# An electron's round trip between two wells

## Departure

Place an electron in one of two identical zero-range wells, a model in which each well alone binds it at 4.5 eV. With both wells present, the stationary states are even and odd, at energies split by $2W$. An equal superposition of the two puts the electron at the first well. Their relative phase then advances as $2Wt/\hbar$, and the probability at the second well is $\sin^2(Wt/\hbar)$. Because the wells are identical, the transfer is complete, at $t=\pi\hbar/2W$.

Divide $\pi\hbar/2=1.03$ meV ps by the time of the green maximum in (a), and you have $W$ for wells 6.0 Å apart.

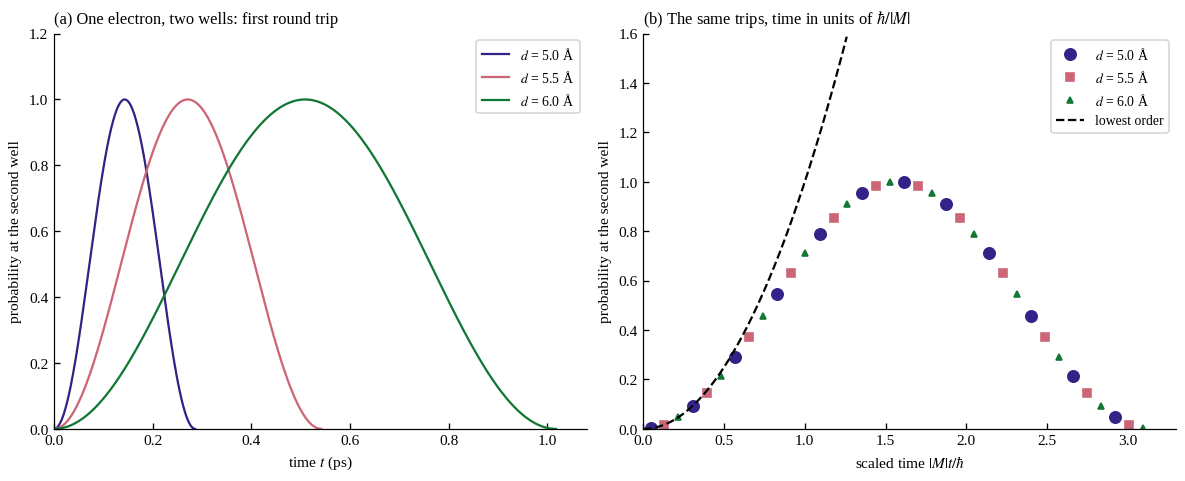

The distance $d$ between the wells enters through the overlapping tails. To lowest order, $W$ equals the coupling $|M|\propto e^{-\kappa d}/d$, with $\kappa=1.087$ Å$^{-1}$. Start from the blue maximum at 0.143 ps: the exponential alone would put the salmon one at 0.246 ps. It comes later, by the 10% that the factor $1/d$ supplies.

In (b), the symbols' heights use the exact $W$, while the horizontal axis uses $|M|$. The maximum therefore falls at $(\pi/2)|M|/W$. All three sets peak around $\pi/2\approx1.57$, so $W$ and $|M|$ agree closely at each distance.

## Arrival and return

Let $x=|M|t/\hbar$. At first the first well is still full and feeds the second at a constant rate of amplitude. The arriving amplitude grows as $x$, the probability as $x^2$: the dashed curve. But the source empties, its amplitude falling as $\cos x$, so what has arrived is

$$\int_0^x\cos x'\,dx'=\sin x .$$

At $x=1$ the dashed curve declares the transfer complete; the green triangle there shows how much has really crossed. Beyond the maximum, the second well feeds the first, and the electron returns.

Weaker coupling does not move this failure along the scaled axis. It only postpones it in picoseconds: lowest order needs a short time $t\ll\hbar/|M|$, however small $|M|$ is.